## Premises and conventions

I derive $dE_I/dx$ for one state $I$ of a state-averaged complete active space self-consistent field (SA-CASSCF) calculation. Here $x$ is a parameter of the integrals, such as a nuclear coordinate, and the derivative is taken at $x_0$. I use four premises.

1. The Hamiltonian is spin-free, and orbitals and configuration interaction (CI) coefficients are real. The basis is finite and linearly independent, and its integrals are smooth in $x$.
2. The orbitals are inactive (doubly occupied), active or virtual (empty). The CI space holds all configurations of the active electrons with the chosen spin. Of its orthonormal states $c_J$, the first $n$ have fixed weights $w_J>0$ that sum to 1, and the rest have $w_J=0$.
3. The average $E_{\rm SA}=\sum_J w_JE_J$ is stationary in the orbitals and CI coefficients. Each averaged state, $I$ among them, is an eigenvector of the Hamiltonian in the CI space.
4. At $x_0$ each averaged state is nondegenerate in the CI space, and the Hessian $G$ defined below is nonsingular.

With spin-summed excitation operators $\hat E_{pq}$ and two-electron integrals in Mulliken order,

$$\hat H=\sum_{pq}h_{pq}\hat E_{pq}+\tfrac12\sum_{pqrs}(pq|rs)\,\hat e_{pqrs}+V,\qquad \hat e_{pqrs}=\hat E_{pq}\hat E_{rs}-\delta_{qr}\hat E_{ps},$$

where $V$ is the nuclear repulsion. I write $D[c',c]_{pq}=\langle c'|\hat E_{pq}|c\rangle$ and $d[c',c]_{pqrs}=\langle c'|\hat e_{pqrs}|c\rangle$. I average every density over the index permutations that leave real integrals unchanged, which alters no contraction with them. Then

$$\langle c'|\hat H|c\rangle=\mathcal E[D,d]+V\langle c'|c\rangle,\qquad \mathcal E[D,d]=\sum_{pq}D_{pq}h_{pq}+\tfrac12\sum_{pqrs}d_{pqrs}(pq|rs).\tag{1}$$

The densities of state $J$ are $D^J,d^J$, and their weighted sums are $D^{\rm SA},d^{\rm SA}$.

## One-index transformations

Let the orbitals change by $\delta\phi_p=\sum_m\phi_mT_{mp}$, with any real matrix $T$. To first order each index of an integral is transformed in turn:

$$h^{[T]}_{pq}=\sum_m\left(T_{mp}h_{mq}+T_{mq}h_{pm}\right),$$

$$(pq|rs)^{[T]}=\sum_m\left[T_{mp}(mq|rs)+T_{mq}(pm|rs)+T_{mr}(pq|ms)+T_{ms}(pq|rm)\right].$$

I call the operator built from these integrals $\hat H^{[T]}$, and I write the change of $\mathcal E$ in two ways. First, the permutation symmetry makes the two one-electron terms equal and the four two-electron terms equal, so

$$\delta\mathcal E=2\sum_{mp}T_{mp}F_{mp},\qquad F_{mp}[D,d]=\sum_qh_{mq}D_{pq}+\sum_{qrs}(mq|rs)\,d_{pqrs}.\tag{2}$$

This defines the generalised Fock matrix $F$. Second, renaming summation indices moves $T$ from the integrals to the densities:

$$\delta\mathcal E=\mathcal E\left[D^{\langle T\rangle},d^{\langle T\rangle}\right],\tag{3}$$

$$D^{\langle T\rangle}_{pq}=\sum_m\left(T_{pm}D_{mq}+T_{qm}D_{pm}\right),$$

$$d^{\langle T\rangle}_{pqrs}=\sum_m\left(T_{pm}d_{mqrs}+T_{qm}d_{pmrs}+T_{rm}d_{pqms}+T_{sm}d_{pqrm}\right).$$

For antisymmetric $T$ the first of these is the commutator $[T,D]$.

## Parameters and the conditions that fix them

I freeze the orbital expansion coefficients at their converged values for $x_0$. The resulting orbitals $\phi^0(x)$ have an overlap matrix $S(x)$ with $S(x_0)=1$, and the set

$$\phi(x,\kappa)=\phi^0(x)\,S(x)^{-1/2}e^{\kappa}\tag{4}$$

is orthonormal for every $x$ and every antisymmetric $\kappa$. Rotations within the inactive or within the virtual orbitals change no state. Rotations within the active orbitals map the CI space onto itself, so a CI rotation reproduces them. I therefore keep the elements $\kappa_{pq}$, $p>q$, that connect different classes.

As CI basis I take the eigenvectors at $x_0$, in which the Hamiltonian built from (4) is a matrix $\mathbf H(\kappa,x)$. I rotate the states with two antisymmetric matrices:

$$H_{KJ}=\left(e^{-\rho}e^{-R}\,\mathbf H(\kappa,x)\,e^{R}e^{\rho}\right)_{KJ},\qquad E_J=H_{JJ}.$$

The elements $R_{KJ}$, $K>J$, connect states of different weight, including an averaged state with an unaveraged one. The elements $\rho_{KJ}$ connect averaged states of equal weight. Rotations among unaveraged states affect no averaged state and are omitted.

The matrix $\rho$ commutes with the diagonal matrix of weights, so the cyclic property of the trace makes $E_{\rm SA}$ independent of $\rho$. With $\lambda=(\kappa,R)$, premise 3 becomes

$$\frac{\partial E_{\rm SA}}{\partial\lambda}=0,\qquad H_{KJ}=0\quad\text{for the pairs in }\rho.\tag{5}$$

From here on I evaluate derivatives at $\lambda=\rho=0$. To first order $\delta c_J=\sum_KR_{KJ}c_K$, so $\delta E_J=2\sum_KR_{KJ}H_{KJ}$. Collecting the two appearances of each pair gives

$$\frac{\partial E_{\rm SA}}{\partial R_{KJ}}=2(w_J-w_K)H_{KJ}.\tag{6}$$

Thus (5) removes every off-diagonal element that involves an averaged state. Since $\mathbf H$ is diagonal at $x_0$, a rotation $\rho$ changes it by

$$\delta H_{KJ}=[\mathbf H,\rho]_{KJ}=(E_K-E_J)\,\rho_{KJ}.\tag{7}$$

The Jacobian of (5) with respect to $(\lambda,\rho)$ is therefore block triangular. Its diagonal blocks are $G=\partial^2E_{\rm SA}/\partial\lambda\,\partial\lambda$ and the diagonal matrix of gaps in (7). Both are invertible by premise 4, so the implicit function theorem gives smooth solutions $\lambda(x)$ and $\rho(x)$.

Because $c_I$ is an eigenvector, $\partial E_I/\partial R=0$ and $\partial E_I/\partial\rho=0$. Its orbital gradient follows from (2) with $T=\kappa$:

$$g^I_{pq}\equiv\frac{\partial E_I}{\partial\kappa_{pq}}=2\left(F_{pq}-F_{qp}\right)[D^I,d^I],\qquad\sum_Iw_I\,g^I=0.\tag{8}$$

Conditions (5) make the weighted sum vanish but leave the individual $g^I$ free. The chain rule for $dE_I/dx$ thus contains $g^I\cdot d\kappa/dx$, a response that depends on the choice of $x$.

## The Lagrangian and the Z-vector equation

To remove this response I attach a multiplier to each condition in (5):

$$L_I=E_I+\bar z\cdot\frac{\partial E_{\rm SA}}{\partial\kappa}+\bar R\cdot\frac{\partial E_{\rm SA}}{\partial R}+\sum_{K>J}\mu_{KJ}H_{KJ}.\tag{9}$$

The dots sum over independent elements, and the last sum runs over the pairs in $\rho$. Wherever (5) holds, $L_I=E_I$ for any multipliers, and $L_I$ is stationary in the multipliers. I choose them so that it is stationary in $\rho$ and $\lambda$ as well.

In $\partial L_I/\partial\rho_{KJ}$ the first term vanishes because $c_I$ is an eigenvector. The next two vanish because $E_{\rm SA}$ does not depend on $\rho$. By (7) what remains is $\mu_{KJ}(E_K-E_J)=0$, and premise 4 gives $\mu_{KJ}=0$. Pairs of equal weight therefore need no multiplier, whereas averaged pairs of unequal weight stay in $R$.

Stationarity in $\lambda$ now gives the Z-vector equation

$$\begin{pmatrix}G_{\kappa\kappa}&G_{\kappa R}\\G_{R\kappa}&G_{RR}\end{pmatrix}\begin{pmatrix}\bar z\\\bar R\end{pmatrix}=-\begin{pmatrix}g^I\\0\end{pmatrix}.\tag{10}$$

It contains no derivative with respect to $x$, so one solution serves every perturbation.

I obtain the blocks by expanding $E_{\rm SA}$ to second order, extending $\bar z$ and $\bar R$ to antisymmetric matrices. The second-order term of the orbital exponential is half the one-index transformation applied twice, which fixes the symmetric matrix $G_{\kappa\kappa}$ through

$$\kappa\cdot G_{\kappa\kappa}\,\kappa=\sum_Jw_J\langle c_J|(\hat H^{[\kappa]})^{[\kappa]}|c_J\rangle.$$

Differentiating (6) along the orbital direction $\bar z$ gives the mixed block,

$$(G_{R\kappa}\bar z)_{KJ}=2(w_J-w_K)\langle c_K|\hat H^{[\bar z]}|c_J\rangle.$$

For diagonal $\mathbf H$, the term of $E_J$ that is quadratic in $R$ is $\tfrac12[[\mathbf H,R],R]_{JJ}=\sum_K(E_K-E_J)R_{KJ}^2$. Hence $G_{RR}$ is diagonal, with elements $2(w_J-w_K)(E_K-E_J)$. The weight difference cancels from the lower row of (10), leaving

$$\bar R_{KJ}=-\frac{\langle c_K|\hat H^{[\bar z]}|c_J\rangle}{E_K-E_J},\qquad \bar c_J\equiv\sum_K\bar R_{KJ}\,c_K.\tag{11}$$

So the orbital multiplier drives a CI multiplier vector $\bar c_J$ for each averaged state, although the CI part of the right-hand side of (10) is zero. Antisymmetry gives $\langle\bar c_J|c_J\rangle=0$. If all $n$ weights are equal, $\bar c_J$ is orthogonal to every averaged state.

## Effective densities and the gradient

I now put $\lambda=\rho=0$ in (9) and leave $x$ free. The second term is the first-order change of $E_{\rm SA}$ under $T=\bar z$, which (3) expresses through transformed densities. The third is its first-order change under $\delta c_J=\bar c_J$:

$$\bar R\cdot\frac{\partial E_{\rm SA}}{\partial R}=\sum_Jw_J\left(\langle\bar c_J|\hat H|c_J\rangle+\langle c_J|\hat H|\bar c_J\rangle\right).$$

Here $V$ drops out because $\langle\bar c_J|c_J\rangle=0$. By (1), all terms combine into $L_I=\mathcal E[D^{\rm eff},d^{\rm eff}]+V$, with

$$D^{\rm eff}=D^I+[\bar z,D^{\rm SA}]+\sum_Jw_J\left(D[\bar c_J,c_J]+D[c_J,\bar c_J]\right),\tag{12}$$

$$d^{\rm eff}=d^I+(d^{\rm SA})^{\langle\bar z\rangle}+\sum_Jw_J\left(d[\bar c_J,c_J]+d[c_J,\bar c_J]\right).\tag{13}$$

The commutator and the transition densities between orthogonal states are traceless, so the trace of $D^{\rm eff}$ is the number of electrons.

Along the solution $E_I=L_I$, and at $x_0$ the Lagrangian is stationary in all parameters and multipliers. The chain rule then leaves $dE_I/dx=\partial L_I/\partial x$, in which the effective densities are held fixed.

The integrals in the orbitals (4) depend on $x$ in two ways. They have derivatives at frozen expansion coefficients, which I mark with a superscript $x$. They also change through $S^{-1/2}$, whose derivative at $S=1$ is $-\tfrac12S^x$. This is a one-index transformation with $T=-\tfrac12S^x$, so (2) applies, and I arrive at

$$\boxed{\frac{dE_I}{dx}=\sum_{pq}D^{\rm eff}_{pq}h^x_{pq}+\tfrac12\sum_{pqrs}d^{\rm eff}_{pqrs}(pq|rs)^x-\sum_{pq}S^x_{pq}F_{pq}[D^{\rm eff},d^{\rm eff}]+V^x.}\tag{14}$$

For $n=1$, (8) gives $g^I=0$ and the multipliers vanish. Equation (14) is then the gradient of a single-state multiconfigurational SCF energy. Under premises 1 to 4, state averaging keeps this form and replaces the densities by (12) and (13).

## The sum rule

The same $G$ appears in (10) for every $I$. I label the solutions by $I$, multiply by $w_I$ and sum. The right-hand side vanishes by (8), and $G$ is nonsingular, so

$$\sum_Iw_I\,\bar z^{I}=0,\qquad\sum_Iw_I\,\bar c^{\,I}_J=0\quad\text{for each }J.\tag{15}$$

The corrections in (12) and (13) are linear in the multipliers. The weighted mean of the effective densities is therefore $D^{\rm SA},d^{\rm SA}$, and $dE_{\rm SA}/dx$ needs no multipliers. For two equally weighted states the two sets of multipliers are opposite, and one solve gives both gradients.

## Illustration: the Jahn–Teller pair of a model Na₃

I model the three valence electrons with two totally symmetric basis functions $\sigma,\tau$ and an $e'$ pair $a,b$, all normalised. The coordinates are one Jahn–Teller distortion $Q$ and the breathing displacement $P$. I assume the integrals

$$h_{\tau\tau}=\Delta,\quad h_{aa}=\epsilon-\alpha Q,\quad h_{bb}=\epsilon+\alpha Q,\quad h_{\sigma\tau}=\beta P,\quad S_{\sigma\tau}=\eta P,$$

$$(\sigma e|\sigma e)=(\sigma e|\tau e)=(\tau e|\tau e)=k_0(1-\gamma P),\qquad e=a,b.$$

Energies are measured from a constant charging energy that stands for the Coulomb integrals. All other integrals not related to these by permutation are zero, as is $V$.

The assumed parameters are $\Delta=$ 2 eV, $\epsilon=$ 1 eV, $k_0=$ 0.4 eV, $\alpha=$ 1 eV/Å, $\beta=$ 1 eV/Å, $\eta=$ 0.2 Å⁻¹ and $\gamma=$ 0.2 Å⁻¹. All results below belong to this model.

The integrals are invariant under a sign change of $a$ or of $b$, and I restrict the variations to those that keep both symmetries. The active orbitals are $a$, $b$ and $u=(\sigma\cos\theta+\tau\sin\theta)/\sqrt N$, with $N=1+\eta P\sin2\theta$. The orthogonal combination $v$ is virtual. Then

$$h_{uu}=\frac{\Delta\sin^2\theta+\beta P\sin2\theta}{N},\qquad k\equiv(ue|ue)=\frac{k_0(1-\gamma P)(1+\sin2\theta)}{N}.$$

Each component of the pair has two configurations of its symmetry:

$$c_1=\cos\chi_1\,|u^2a\rangle+\sin\chi_1\,|b^2a\rangle,\qquad c_2=\cos\chi_2\,|u^2b\rangle+\sin\chi_2\,|a^2b\rangle.$$

I take $w_1=w_2=\tfrac12$. The Slater–Condon rules give

$$E_J=h_J+A\cos^2\chi_J+B_J\sin^2\chi_J+k\sin2\chi_J,$$

with $A=2h_{uu}-k$, $h_1=h_{aa}$, $h_2=h_{bb}$, $B_1=2h_{bb}$ and $B_2=2h_{aa}$. The lower root of each block has

$$\tan2\chi_J=-\frac{2k}{B_J-A},\qquad E_J=h_J+\tfrac12(A+B_J-\Omega_J),\qquad\Omega_J=\sqrt{(B_J-A)^2+4k^2},$$

and the upper root lies $\Omega_J$ above it. The two lower roots are degenerate at $Q=0$, so I work at $Q=$ 0.2 Å and $P=0$.

Solving $dE_{\rm SA}/d\theta=0$ gives $\theta=$ 0.1374 rad, with $E_1=$ 0.2780 eV and $E_2=$ 0.6464 eV. The other four doublets have energies $h_{uu}+2h_{aa}-k$, $h_{uu}+2h_{bb}-k$ and $h_{uu}+h_{aa}+h_{bb}\pm k$. The lowest of these and of the upper roots is at 1.1290 eV, so the averaged states are the two lowest doublets and are nondegenerate.

The parameters in (10) are $\kappa_{vu}=\delta\theta$ and one CI rotation $\delta\chi_J$ per state. With primes for $\partial/\partial\theta$ at fixed $\chi_J$,

$$g^I=A'\cos^2\chi_I+k'\sin2\chi_I,\qquad G=\begin{pmatrix}G_0&m_1&m_2\\m_1&\Omega_1&0\\m_2&0&\Omega_2\end{pmatrix},$$

$$G_0=\tfrac12\sum_J\left(A''\cos^2\chi_J+k''\sin2\chi_J\right),\qquad m_J=k'\cos2\chi_J-\tfrac12A'\sin2\chi_J.$$

Eliminating the CI rows as in (11) yields

$$\bar z^I=-\frac{g^I}{G_0-\sum_Jm_J^2/\Omega_J},\qquad\bar R^I_J=-\frac{m_J}{\Omega_J}\,\bar z^I.$$

The denominator is 7.52 eV. It is positive, as are the $\Omega_J$, so $G$ is nonsingular. Solving separately for each state gives opposite multipliers, as (15) requires:

| $I$ | $g^I$ (eV) | $\bar z^I$ | $\bar R^I_1$ | $\bar R^I_2$ |
|---|---|---|---|---|
| 1 | 0.04584 | -0.00610 | 0.00158 | 0.00204 |
| 2 | -0.04584 | 0.00610 | -0.00158 | -0.00204 |

I use these same multipliers in (14) for both coordinates, and split each derivative according to the three terms of (12) and (13). As a check I take central differences of $E_I$ with a step of 0.0001 Å, reoptimising $\theta$ and the $\chi_J$ at each displaced geometry. All entries are in eV/Å.

| Derivative | State densities | Orbital term | CI term | Total (14) | Central difference |
|---|---|---|---|---|---|
| $dE_1/dQ$ | -0.94121 | 0 | 0.00038 | -0.94083 | -0.94083 |
| $dE_2/dQ$ | 0.89438 | 0 | -0.00038 | 0.89400 | 0.89400 |
| $dE_1/dP$ | 0.68748 | -0.02055 | -0.00021 | 0.66671 | 0.66671 |
| $dE_2/dP$ | 0.69482 | 0.02055 | 0.00021 | 0.71559 | 0.71559 |

The orbital term vanishes for $Q$ because this coordinate enters through $h_{aa}$ and $h_{bb}$, while $[\bar z,D^{\rm SA}]$ lies in the $u,v$ block. For $P$, the one-electron, two-electron and overlap terms of (14) all contribute. In all four cases the total agrees with the central difference to better than one part in a million, and the orbital and CI terms cancel in the average over the pair.

The distortion $Q$ is varied in the figure, which shows $dE_I/dP$ at $P=0$ with and without the multiplier terms, for the same model parameters. These terms shift the two gradients by opposite amounts, as (15) requires, and grow as $Q$ splits the pair. They supply most of the difference between the two gradients: at $Q=$ 0.2 Å it is 0.049 eV/Å, of which the state densities give only 0.0073 eV/Å.

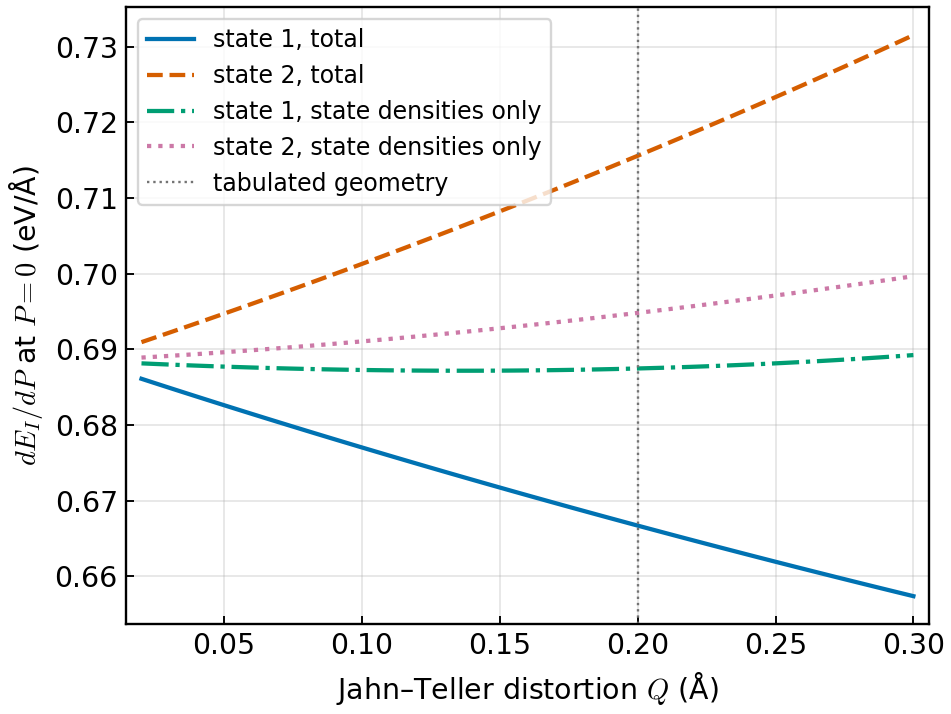

